\section*{Premises and conventions}

I work at $q=e^{i\tau}$ with $\tau=\pi/5$. The oscillator is defined by
\begin{equation}
a a^\dagger-q\,a^\dagger a=q^{-N},\qquad N a^\dagger-a^\dagger N=a^\dagger,\qquad N^\dagger=N .
\label{eq:def}
\end{equation}
The states $|n\rangle$ are normalised, with $N|n\rangle=n|n\rangle$ and one state per rung. They are built by $a^\dagger$ from $|0\rangle$, where $a|0\rangle=0$. As Hamiltonian I take
\begin{equation}
H=\frac{\hbar\omega}{2}\left(a a^\dagger+a^\dagger a\right).
\label{eq:H}
\end{equation}
Square brackets around a single argument denote
\begin{equation}
[x]=\frac{q^x-q^{-x}}{q-q^{-1}}=\frac{\sin(\tau x)}{\sin\tau},\qquad q^x=e^{i\tau x}.
\end{equation}

\section*{Wrong attempt: the number operator in the wrong place}

\textbf{This attempt is wrong.} Since $N$ counts the rungs, I write
\begin{equation}
a^\dagger a=N \qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Then $a|n\rangle=\sqrt{n}\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$, so that $a a^\dagger=N+1$. Equation \eqref{eq:H} gives
\begin{equation}
E_n^{\text{wrong}}=\hbar\omega\left(n+\tfrac12\right),\qquad n=0,1,2,\ldots
\label{eq:wrong}
\end{equation}
The levels are equally spaced and, because $n+1$ never vanishes, the ladder has no top.

\section*{Symptom}

The parameter $q$ has dropped out of \eqref{eq:wrong}, so I put the operators back into \eqref{eq:def}. On $|0\rangle$ both sides equal 1. On $|1\rangle$ the left side is $2-q$ and the right side is $q^{-1}$. Their difference is
\begin{equation}
2-q-q^{-1}=4\sin^2\frac{\tau}{2}=0.382,
\end{equation}
which should be zero. The attempt violates the relation it started from.

\section*{Faulty line}

The fault is \eqref{eq:slip}. The relation $N a^\dagger-a^\dagger N=a^\dagger$ says that $a^\dagger$ raises $n$ by one. It stays true if the matrix element between each pair of neighbouring rungs is changed at will, so it cannot fix the norm of $a|n\rangle$. That norm has to come from the first relation in \eqref{eq:def}.

\section*{Mended derivation}

Let $f_n$ be the eigenvalue of $a^\dagger a$ on $|n\rangle$, with $f_0=0$. With one state per rung, $a a^\dagger$ has the eigenvalue $f_{n+1}$ on $|n\rangle$, and $f_{n+1}=0$ means that the ladder ends at $n$. Equation \eqref{eq:def} becomes
\begin{equation}
f_{n+1}=q f_n+q^{-n}.
\end{equation}
Iterating from $f_0=0$ gives a geometric sum,
\begin{equation}
f_n=\sum_{k=0}^{n-1}q^{\,n-1-2k}=[n].
\end{equation}
Hence $a^\dagger a=[N]$ and $a a^\dagger=[N+1]$. Adding the two sines in $[n]+[n+1]$ and cancelling $2\cos(\tau/2)$ yields
\begin{equation}
E_n=\frac{\hbar\omega}{2}\bigl([n]+[n+1]\bigr)
=\frac{\hbar\omega}{2}\,\frac{\sin\!\left(\tau(n+\frac12)\right)}{\sin(\tau/2)} .
\label{eq:right}
\end{equation}
The same recursion with $q=e^{\tau}$, $\tau$ real and nonzero, replaces each sine by a hyperbolic sine. There $[n]>0$ for every $n\ge1$, and the ladder does not end.

At $\tau=\pi/5$ I have $[n]>0$ for $n=1,\ldots,4$ and $[5]=0$. Therefore $a^\dagger|4\rangle=0$, and the space has five states. The top rung satisfies \eqref{eq:def} too: there $a a^\dagger$ gives 0 and $[4]=1$, so the relation reads $-q=q^{-4}$, which is $q^5=-1$. For $\tau=\pi/p$ with integer $p\ge2$, the same argument gives $p$ states.

\section*{Size of the error}

Energies in units of $\hbar\omega$:

\begin{center}
\begin{tabular}{cccc}
$n$ & wrong, \eqref{eq:wrong} & mended, \eqref{eq:right} & wrong $-$ mended\\ \hline
0 & 0.500 & 0.500 & 0\\
1 & 1.500 & 1.309 & 0.191\\
2 & 2.500 & 1.618 & 0.882\\
3 & 3.500 & 1.309 & 2.191\\
4 & 4.500 & 0.500 & 4.000
\end{tabular}
\end{center}

The error grows with $n$. On the top rung it is $4\hbar\omega$, and the wrong energy is 9 times the mended one. The slip also hides a degeneracy: since $\sin(\pi-x)=\sin x$, equation \eqref{eq:right} gives $E_{4-n}=E_n$, and the highest energy belongs to the middle rung.

The plot below shows both sets of energies on the five rungs at $\tau=\pi/5$; only the points are levels, and the lines continue the two formulas between them. The wrong levels climb steadily, while the mended ones rise to the middle rung and fall back symmetrically.

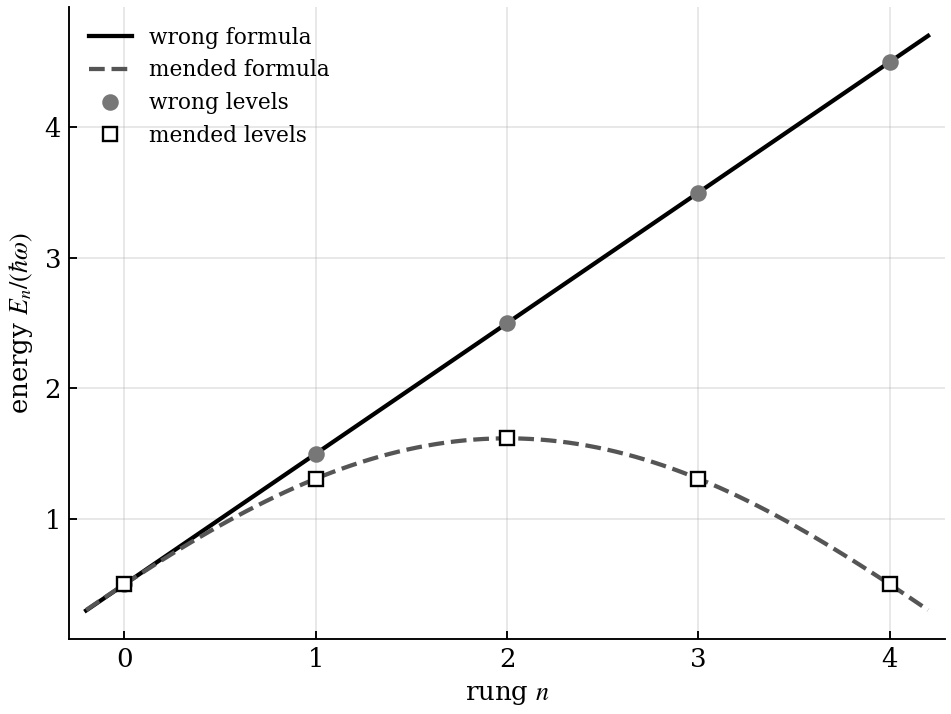

\section*{Two modes}

The slip carries over to two commuting modes with the same $q$. I set $J_+=a_1^\dagger a_2$, $J_-=a_2^\dagger a_1$ and $J_0=(N_1-N_2)/2$. Then
\begin{equation}
J_+J_--J_-J_+=[N_1][N_2+1]-[N_1+1][N_2]=[2J_0],
\end{equation}
which is the su$_q$(2) relation. With $n_1+n_2=2j$ and $n_1-n_2=2m$, the Casimir operator $C=J_-J_++[J_0][J_0+1]$ has the eigenvalue
\begin{equation}
[j-m][j+m+1]+[m][m+1]=[j][j+1].
\end{equation}
For $j=2$, whose five states all fit on the two finite ladders, this is $[2][3]=2.62$. With \eqref{eq:slip} in both modes, and with $J_0(J_0+1)$ in place of $[J_0][J_0+1]$ in $C$, the eigenvalue would be $(j-m)(j+m+1)+m(m+1)=j(j+1)=6$.